# Delta-lattice-parameter interaction parameter

The delta-lattice-parameter (DLP) model obtains the mixing enthalpy of a semiconductor alloy from the lattice parameters of its two end members and one constant $K$. For an alloy with end members A and B, its regular-solution interaction parameter and critical temperature are

$$\Omega=\frac{35}{8}\,\frac{K\,(a_A-a_B)^2}{\bar a^{\,9/2}},\qquad \bar a=\frac{a_A+a_B}{2},\qquad T_c=\frac{\Omega}{2R}.$$

This page derives both formulas for In$_x$Ga$_{1-x}$As. Component A is InAs, component B is GaAs, and $x$ is the mole fraction of InAs.

## 1. Premises and conventions

One mole means one mole of formula units, each with one group-III site and one As site. Molar enthalpies, $K$ and $\Omega$ all refer to this amount. Mixing quantities compare the alloy with its unmixed end members at the same temperature and pressure.

1. **Atomisation enthalpy.** Separating one mole of crystal into monatomic ideal gases at the same temperature takes the enthalpy
   $$H_{at}=K\,a^{-5/2},\qquad K>0,$$
   where $a$ is the cubic lattice parameter. The same $K$ holds for both end members and for the alloy at every $x$.
2. **Vegard's law.** The alloy has the lattice parameter $a(x)=x\,a_A+(1-x)\,a_B$.
3. **Random mixing.** In and Ga are distributed at random over the group-III sites, and As fills the other sites. The mixing entropy is the configurational entropy of this distribution.
4. **Constant parameters.** $K$, $a_A$ and $a_B$ do not depend on temperature.
5. **Stress-free phases.** Each phase is homogeneous and has its own lattice parameter $a(x)$. No coherency strain or interface energy enters.

The following abbreviations are used:

$$\Delta=a_A-a_B,\qquad \delta=\frac{\Delta}{\bar a},\qquad s=x-\frac12,\qquad f(a)=a^{-5/2}.$$

## 2. From atomisation to mixing enthalpy

Let $h_{In}$, $h_{Ga}$ and $h_{As}$ be the molar enthalpies of the monatomic gases. Atomisation raises the enthalpy from that of the crystal to that of the gas, so the crystal enthalpy is the gas enthalpy minus $H_{at}$:

$$H(x)=x\,h_{In}+(1-x)\,h_{Ga}+h_{As}-K f(a(x)).$$

The end members follow by setting $x=1$ and $x=0$:

$$H_A=h_{In}+h_{As}-K f(a_A),\qquad H_B=h_{Ga}+h_{As}-K f(a_B).$$

The mixing enthalpy is $\Delta H_{mix}=H(x)-xH_A-(1-x)H_B$. The gas terms cancel, because the alloy and the unmixed end members contain the same atoms. What remains is

$$\Delta H_{mix}(x)=K\left[x\,a_A^{-5/2}+(1-x)\,a_B^{-5/2}-a(x)^{-5/2}\right].\tag{1}$$

The sign of (1) follows from the shape of $f$. Its second derivative is

$$f''(a)=\frac52\cdot\frac72\,a^{-9/2}=\frac{35}{4}\,a^{-9/2}>0,$$

so $f$ is strictly convex for $a>0$. By Vegard's law, $a(x)$ is the weighted mean of $a_A$ and $a_B$. Jensen's inequality then says that the weighted mean of $f$ exceeds $f$ at the weighted mean. Hence $\Delta H_{mix}>0$ for $0<x<1$ whenever $a_A\neq a_B$.

## 3. Expansion in the lattice mismatch

All three lattice parameters in (1) can be measured from the midpoint $\bar a$:

$$a_A=\bar a+\frac{\Delta}{2},\qquad a_B=\bar a-\frac{\Delta}{2},\qquad a(x)=\bar a+s\Delta.$$

The last equality follows from Vegard's law, since $x\Delta/2-(1-x)\Delta/2=(x-\frac12)\Delta$.

The Taylor series of $a^{-5/2}$ about $\bar a$ converges for displacements smaller than $\bar a$. Both end members have positive lattice parameters, so $|\Delta|/2<\bar a$, and the series may be used for all three terms. The contribution of order $n$ to the bracket in (1) is

$$\frac{f^{(n)}(\bar a)}{n!}\,\Delta^n\,c_n,\qquad c_n=\frac{x+(-1)^n(1-x)}{2^n}-s^n.$$

The first coefficients are:

- $c_0=x+(1-x)-1=0$.
- $c_1=\frac{2x-1}{2}-s=0$. The linear term vanishes because of Vegard's law.
- $c_2=\frac14-s^2=x(1-x)$.
- $c_3=\frac{s}{4}-s^3=s\,x(1-x)$.
- $c_4=\frac1{16}-s^4=x(1-x)\left(\frac14+s^2\right)$.

The leading contribution is therefore quadratic:

$$\Delta H_{mix}=\frac{K}{2}f''(\bar a)\,\Delta^2\,x(1-x)+O(\Delta^3)
=\frac{35}{8}\frac{K\Delta^2}{\bar a^{\,9/2}}\,x(1-x)+O(\Delta^3).$$

A regular solution has $\Delta H_{mix}=\Omega\,x(1-x)$ with $\Omega$ independent of $x$. Comparing the two expressions gives

$$\boxed{\;\Omega=\frac{35}{8}\,\frac{K\,\Delta^2}{\bar a^{\,9/2}}\;}\tag{2}$$

The factor $35/8$ is half of $\frac52\cdot\frac72$. Exchanging A and B changes the sign of $\Delta$ and leaves $\Omega$ unchanged.

### What the truncation drops

The third derivative is $f'''(\bar a)=-\frac{315}{8}\bar a^{-11/2}$. Together with $c_3$ it gives

$$\frac{\Delta H_{mix}}{x(1-x)}=\Omega\left[1-\frac32\,s\,\delta+O(\delta^2)\right].$$

To this order, the effective interaction parameter decreases towards the end member with the larger lattice parameter. At $x=\frac12$ the third-order term vanishes. The fourth derivative, $f''''(\bar a)=\frac{3465}{16}\bar a^{-13/2}$, and $c_4$ then give

$$4\,\Delta H_{mix}\!\left(\tfrac12\right)=\Omega\left[1+\frac{33}{64}\,\delta^2+O(\delta^4)\right].\tag{3}$$

The curvature of (1) can be found without any expansion. The first two terms in the bracket are linear in $x$, and $da/dx=\Delta$, so

$$\frac{d^2\Delta H_{mix}}{dx^2}=-K f''(a(x))\,\Delta^2=-\frac{35}{4}\frac{K\Delta^2}{a(x)^{9/2}}.\tag{4}$$

At $x=\frac12$ this equals $-2\Omega$, which is also the curvature of $\Omega\,x(1-x)$. The truncated and untruncated enthalpies therefore have the same curvature at the equimolar composition.

## 4. Gibbs energy of mixing

One mole of alloy has $N_A$ group-III sites, where $N_A$ is Avogadro's constant. The number of ways to place In and Ga on them is

$$W=\frac{N_A!}{(xN_A)!\,\left((1-x)N_A\right)!}.$$

With Stirling's formula, $\ln N!=N\ln N-N$ to leading order in large $N$, Boltzmann's relation gives

$$\Delta S_{mix}=k_B\ln W=-R\left[x\ln x+(1-x)\ln(1-x)\right].$$

The prefactor is $R$ because a formula unit contains one site on which mixing takes place. With the regular-solution enthalpy,

$$\Delta G_{mix}=\Omega\,x(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].\tag{5}$$

The chemical potentials are the intercepts of the tangent to this curve at $x=1$ and $x=0$. Relative to the pure end members they are

$$\mu_A-\mu_A^\circ=\Delta G_{mix}+(1-x)\frac{d\Delta G_{mix}}{dx}=RT\ln x+\Omega(1-x)^2,$$

$$\mu_B-\mu_B^\circ=\Delta G_{mix}-x\frac{d\Delta G_{mix}}{dx}=RT\ln(1-x)+\Omega x^2.$$

## 5. Critical temperature

Differentiating (5) twice gives

$$\frac{d^2\Delta G_{mix}}{dx^2}=\frac{RT}{x(1-x)}-2\Omega.\tag{6}$$

Setting this to zero gives the spinodal temperature

$$T_s(x)=\frac{2\Omega}{R}\,x(1-x).$$

The product $x(1-x)$ has its maximum $\frac14$ at $x=\frac12$, so the highest spinodal temperature is

$$\boxed{\;T_c=\frac{\Omega}{2R}\;}\tag{7}$$

Above this temperature the right side of (6) is at least $4RT-2\Omega>0$. The Gibbs energy is then strictly convex and coincides with its own lower convex hull, so the single-phase alloy is stable at every composition. Below $T_c$ the curve is concave around $x=\frac12$, and part of it lies above the hull. Thus $T_c$ is the top of the miscibility gap.

By (4), the untruncated enthalpy gives the same limit of local stability at $x=\frac12$.

## 6. Compositions of the coexisting phases

Let $m=2x-1$. The slope of (5) is

$$\frac{d\Delta G_{mix}}{dx}=RT\ln\frac{x}{1-x}+\Omega(1-2x)=2RT\,\mathrm{artanh}\,m-\Omega m.$$

Inserting $\Omega=2RT_c$ gives, for $m\neq0$,

$$\frac{d\Delta G_{mix}}{dx}=2Rm\left[T\,\frac{\mathrm{artanh}\,m}{m}-T_c\right].$$

The ratio in the bracket has the series

$$\frac{\mathrm{artanh}\,m}{m}=\sum_{k=0}^{\infty}\frac{m^{2k}}{2k+1}.$$

It increases from 1 to infinity as $m$ runs from 0 to 1. For $T<T_c$ the bracket therefore has one zero $m_0$ with $0<m_0<1$. It satisfies

$$m_0=\tanh\!\left(\frac{T_c}{T}\,m_0\right).\tag{8}$$

The slope is negative for $0<m<m_0$ and positive for $m_0<m<1$, so $m_0$ is the minimum on the InAs-rich half. Since (5) is unchanged when $x$ is replaced by $1-x$, there is an equally deep minimum at $-m_0$. The horizontal line through both minima touches the curve there and lies below it elsewhere. It is the common tangent and forms the hull between the two points. The coexisting compositions are

$$x_\pm=\frac{1\pm m_0}{2}.$$

A common tangent has common intercepts, so each component has the same chemical potential in both phases.

The spinodal compositions at the same temperature follow from $T=4T_c\,x(1-x)=T_c(1-m^2)$:

$$x_{s,\pm}=\frac12\left(1\pm\sqrt{1-\frac{T}{T_c}}\right).$$

## 7. Numerical illustration: a model of In$_x$Ga$_{1-x}$As

The three parameters of the model are assumed:

- $K$ = 1.15 × 10⁷ cal mol$^{-1}$ Å$^{5/2}$, with a calorie of 4.184 J
- $a_A$ = 6.06 Å for the InAs component
- $a_B$ = 5.65 Å for the GaAs component

The results below are those of this model.

**Lattice parameters.** The difference is $\Delta$ = 0.410 Å and the mean is $\bar a$ = 5.855 Å, so $\delta$ = 0.0700.

**Interaction parameter.** Equation (2) gives $\Omega$ = 12.4 kJ/mol.

**Comparison with the full enthalpy difference.** The three atomisation enthalpies that enter (1) at $x=\frac12$ are:

| Lattice parameter | $K a^{-5/2}$ in kJ/mol |
|---|---|
| $a_A$ | 532.241 |
| $a_B$ | 634.116 |
| $\bar a$ | 580.059 |

The mean of the first two rows minus the third is $\Delta H_{mix}(\frac12)$ = 3.12 kJ/mol. Four times this value exceeds $\Omega$ by 0.25 %. The correction $\frac{33}{64}\delta^2$ in (3) is 0.25 %.

**Critical temperature.** Equation (7) gives $T_c$ = 748 K.

**Miscibility gap at 600 K.** This temperature lies below $T_c$. Equation (8) has the solution $m_0$ = 0.708, so the coexisting phases have $x_-$ = 0.146 and $x_+$ = 0.854. The spinodal compositions are 0.277 and 0.723.

An alloy with $x=\frac12$ lies between the two spinodal compositions and is therefore locally unstable in this model at 600 K. Its equilibrium state consists of the phases $x_-$ and $x_+$. By the lever rule they are present in equal molar amounts, because $\frac12$ is the midpoint between their compositions.

Temperature is plotted against the mole fraction $x$ of InAs for the coexisting phases and for the spinodal, with $K$, $a_A$ and $a_B$ fixed at the values above. The two curves touch at $x=\frac12$ and $T_c$ = 748 K, and below this point the spinodal lies inside the miscibility gap. The horizontal line at 600 K cuts the outer curve at $x_-$ and $x_+$ and the inner one at the two spinodal compositions.

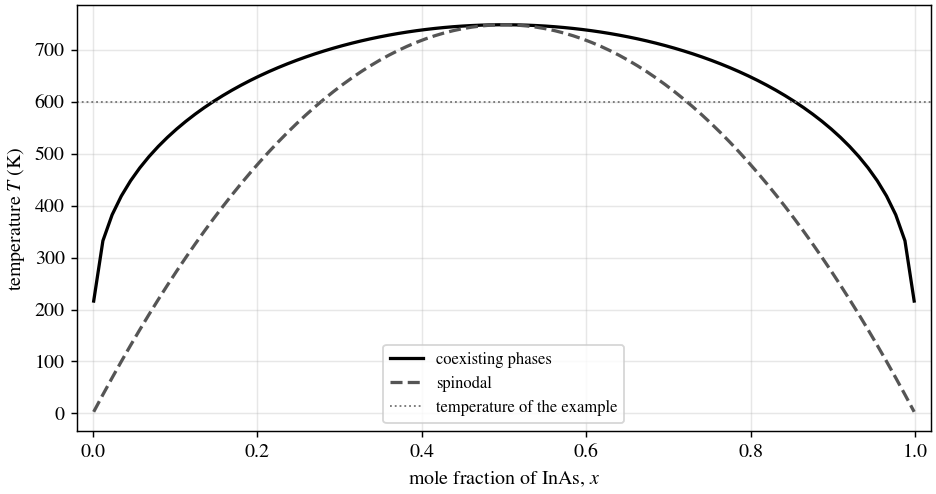

